# Depth of the oxidized skin in a thermally aged silicone gel

A gel layer in a power module takes up oxygen from the air above it and consumes it by oxidation. If the layer is thick enough, the oxygen is used up at a finite depth, and the gel below that depth stays unoxidized. For steady diffusion with zero-order consumption this depth is

$$\delta=\sqrt{\frac{2DC_s}{r}},$$

where $C_s$ is the concentration of oxygen **dissolved in the gel** at its surface. This page first shows a calculation that uses the concentration in the air instead, and then repairs it.

## Model and conventions

The gel fills a case to the height $H$. Its top face is open to air, and the base and side walls let no oxygen through. The depth $x$ runs from $x=0$ at the top face to $x=H$ at the base, and the concentration depends on $x$ alone.

- $C(x)$ is the amount of dissolved oxygen per volume of gel.
- $D$ is the diffusivity in the gel, defined by Fick's law for the flux, $J=-D\,\mathrm dC/\mathrm dx$. It is constant.
- $r$ is the amount of oxygen consumed per volume of gel and time. It is constant where $C>0$ and zero where $C=0$ (zero-order kinetics).
- $S$ is the solubility. Gel in equilibrium with oxygen at partial pressure $p$ holds $C=Sp$ (Henry's law).
- The top face is in equilibrium with the air, and the air is an ideal gas.
- "Oxidized" denotes gel in which the steady concentration is positive.

The conditions and parameters describe a model gel, so the depths below are results for this model.

| Quantity | Value | Status |
|---|---|---|
| Temperature | 200 °C, or 473.15 K | given |
| Total pressure of the air | 100 kPa | given |
| Mole fraction of oxygen | 0.21 | given |
| Gel height $H$ | 8 mm | given |
| Diffusivity $D$ | 10⁻⁸ m²/s | assumed |
| Solubility $S$ | 5 × 10⁻⁵ mol/(m³ Pa) | assumed |
| Consumption rate $r$ | 0.001 mol/(m³ s) | assumed |

The partial pressure of oxygen is the mole fraction times the total pressure, $p=$ 21 kPa.

## Wrong attempt: do not use this result

**The following four lines contain an error, and their conclusion is wrong.**

**W1.** In the steady state, diffusion supplies what the reaction consumes:

$$D\,\frac{\mathrm d^2C}{\mathrm dx^2}=r .$$

**W2.** The concentration at the top face is that of oxygen in the air, which the ideal gas law gives as

$$C(0)=C_g=\frac{p}{RT}.$$

Its value is 5.34 mol/m³.

**W3.** In a thick part, the concentration and the flux both vanish at the end of the oxidized skin. The skin depth is therefore

$$\delta_w=\sqrt{\frac{2DC_g}{r}}=\sqrt{\frac{2Dp}{rRT}},$$

which comes to 10.3 mm.

**W4.** This depth exceeds the gel height of 8 mm. The gel is therefore oxidized all the way to the base, where the oxygen concentration is still

$$C_g-\frac{rH^2}{2D},$$

or 2.14 mol/m³.

## The symptom

Ask which oxygen pressure would be in equilibrium with the gel just below the top face. By Henry's law, gel that holds the concentration $C_g$ is in equilibrium with oxygen at

$$p^*=\frac{C_g}{S}=\frac{p}{SRT}.$$

For the model gel this is 107 kPa. The oxygen in the air has a partial pressure of 21 kPa, and even the total pressure of the air, 100 kPa, is lower than $p^*$.

Gel whose equilibrium pressure exceeds the partial pressure outside gives oxygen off. The attempt would thus have oxygen leaving through the top face, while its own balance needs oxygen to enter there at the rate $rH$ per area. The two statements contradict each other.

A limit shows the same fault without numbers. The expression for $\delta_w$ does not contain $S$. Let $S$ go to zero at fixed $D$, $r$ and $p$: the gel then dissolves no oxygen, and none can diffuse into it. The skin depth has to go to zero, but $\delta_w$ keeps its value.

A check of units does not reveal the fault, because $C_g$ and $C_s$ are both measured in mol/m³.

## The faulty line

The faulty line is **W2**. Line W1 rests on Fick's law with the diffusivity in the gel, so its $C$ counts oxygen per volume of gel. The quantity $p/(RT)$ counts oxygen per volume of air. At the top face the equilibrium pressure is continuous, and the concentration jumps from $C_g$ in the air to

$$C_s=Sp=K\,C_g,\qquad K=SRT$$

in the gel. The partition coefficient $K$ has no unit. Here $K=$ 0.197, and the correct surface concentration is 1.05 mol/m³.

Lines W1 and W3 have the right form. They need the right surface concentration.

## Mended derivation

**Step 1: suppose that oxygen reaches every depth.** Then $D\,C''=r$ holds for $0<x<H$. The conditions are $C(0)=C_s$ at the top face and $C'(H)=0$ at the base, which lets nothing through. Integrating twice gives

$$C(x)=C_s-\frac{r}{D}\left(Hx-\frac{x^2}{2}\right).$$

The slope $-(r/D)(H-x)$ is negative above the base, so the lowest concentration is found at the base:

$$C(H)=C_s-\frac{rH^2}{2D}.$$

This is positive if and only if

$$H<\sqrt{\frac{2DC_s}{r}}=\delta .$$

For $H>\delta$ the supposition leads to a negative concentration and has to be dropped.

**Step 2: the thick layer.** For $H>\delta$ the oxygen runs out at some depth $x=d$, and $C=0$ below it. At this depth two conditions hold:

- $C(d)=0$, because the concentration is continuous.
- $C'(d)=0$, because no flux continues into the oxygen-free gel, and a plane without volume consumes nothing at a finite rate per volume.

Integrating $D\,C''=r$ twice from $x=d$ upwards gives

$$C(x)=\frac{r}{2D}\,(d-x)^2 .$$

The condition at the top face, $C(0)=C_s$, fixes the remaining unknown: $rd^2/(2D)=C_s$, so that $d=\delta$. The profile is

$$C(x)=C_s\left(1-\frac{x}{\delta}\right)^2\quad(0\le x\le\delta),\qquad \boxed{\;\delta=\sqrt{\frac{2DC_s}{r}}=\sqrt{\frac{2DSp}{r}}\;}$$

**Step 3: check the balance.** The flux into the top face is $-D\,C'(0)=2DC_s/\delta$. Since $\delta^2=2DC_s/r$, this equals $r\delta$, the total consumption in the skin per area.

**Step 4: a sheet with both faces exposed.** Let a free sheet of thickness $L$ have the same surface concentration on both faces. By symmetry no oxygen crosses the midplane, so each half behaves like a layer of height $L/2$ on an impermeable base. Step 1 then says that the sheet is oxidized throughout if and only if

$$\frac L2<\delta,\qquad\text{that is,}\qquad L<2\delta .$$

At $L=2\delta$ the concentration just reaches zero at the midplane. A thicker sheet keeps an unoxidized core of thickness $L-2\delta$.

## Size of the error in the power module

With the dissolved concentration, the skin depth is 4.58 mm. This is less than the gel height of 8 mm, so the lowest 3.42 mm of the gel stay unoxidized. The attempt had the whole layer oxidized.

The ratio of the two depths follows from $C_s=KC_g$:

$$\frac{\delta_w}{\delta}=\sqrt{\frac{C_g}{C_s}}=\frac{1}{\sqrt K}.$$

The attempt overstates the surface concentration by a factor of 5.08 and the skin depth by a factor of 2.25. The square root makes the second factor smaller than the first. For a gel with $K>1$ the same slip would understate the depth.

The two profiles compare as follows, with concentrations in mol/m³:

| Depth | Wrong attempt | Mended |
|---|---|---|
| $0$ | 5.34 | 1.05 |
| $H/4$ | 3.94 | 0.333 |
| $H/2$ | 2.94 | 0.0170 |
| $H$ | 2.14 | 0 |

Three further results change with the surface concentration.

**Oxygen uptake.** The attempt gives the uptake per exposed area as $rH$, or 8.00 × 10⁻⁶ mol/(m² s). The mended value is $r\delta$, or 4.58 × 10⁻⁶ mol/(m² s).

**Pressure needed to oxidize the whole layer.** Setting $\delta=H$ gives the threshold

$$p_c=\frac{rH^2}{2DS}.$$

For the model gel this is 64 kPa of oxygen, which is above the partial pressure in the air. With $C_g$ in place of $C_s$ the threshold would come out as 12.6 kPa, which is below it. The slip therefore reverses the answer to the question whether the base of the gel is oxidized.

At the oxygen pressure of the air, the wrong depth $\delta_w$ lies above the gel height and the mended depth $\delta$ lies below it. Both are plotted against the partial pressure of oxygen, with the temperature held at 200 °C, $D$ at 10⁻⁸ m²/s, $S$ at 5 × 10⁻⁵ mol/(m³ Pa) and $r$ at 0.001 mol/(m³ s). Each curve crosses the line of the gel height, 8 mm, at its own threshold pressure, and beyond that crossing it predicts a layer oxidized down to the base.

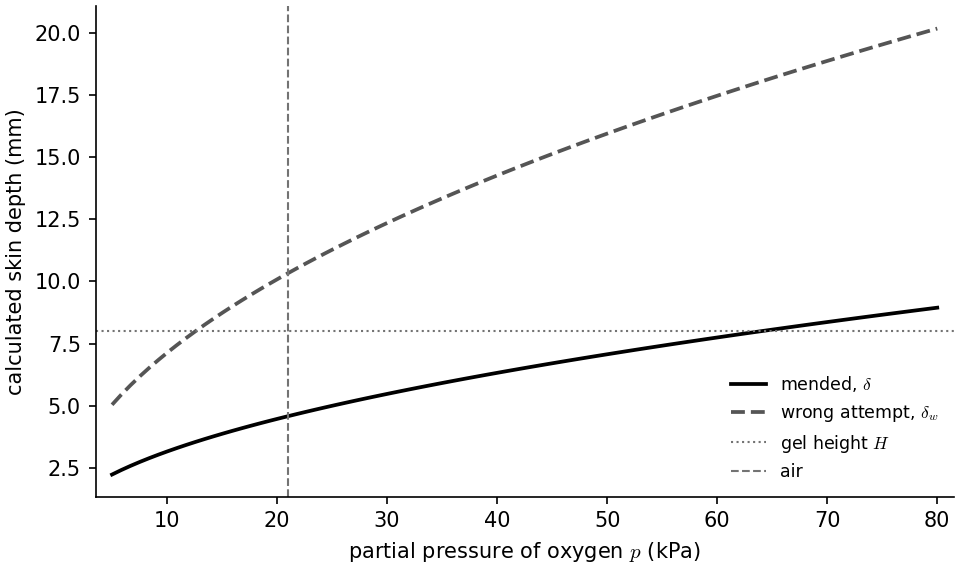

**A free sheet of the same gel.** With both faces exposed, the largest thickness that is oxidized throughout lies at $2\delta$, or 9.17 mm. The attempt would put it at 20.7 mm. A sheet 12 mm thick would then count as fully oxidized, although it keeps a core of 2.83 mm.

## Using the gas-phase concentration correctly

The calculation can be written with a gas-equivalent concentration $u=C/K$, which equals $C_g$ at the top face. Fick's law then has to be converted as well:

$$J=-D\,\frac{\mathrm dC}{\mathrm dx}=-KD\,\frac{\mathrm du}{\mathrm dx}.$$

The balance becomes $KD\,u''=r$, and the depth is

$$\delta=\sqrt{\frac{2(KD)C_g}{r}}=\sqrt{\frac{2DC_s}{r}},$$

as before. The attempt combined $C_g$ with $D$, whereas $C_g$ belongs with $KD$ and $C_s$ belongs with $D$.

The product $P=DS$ is the permeability of the gel. In terms of $P$ the depth reads $\delta=\sqrt{2Pp/r}$, so a value of $P$ at the ageing temperature replaces separate values of $D$ and $S$.

## Check before you use a depth

1. Identify the volume to which each concentration refers. With $D$ for the gel and $r$ per volume of gel, $C$ has to be per volume of gel.
2. Divide the surface concentration by $S$. The result has to be the partial pressure of oxygen outside.
3. Count the exposed faces. Compare $\delta$ with the full height for one open face, and with half the thickness for two.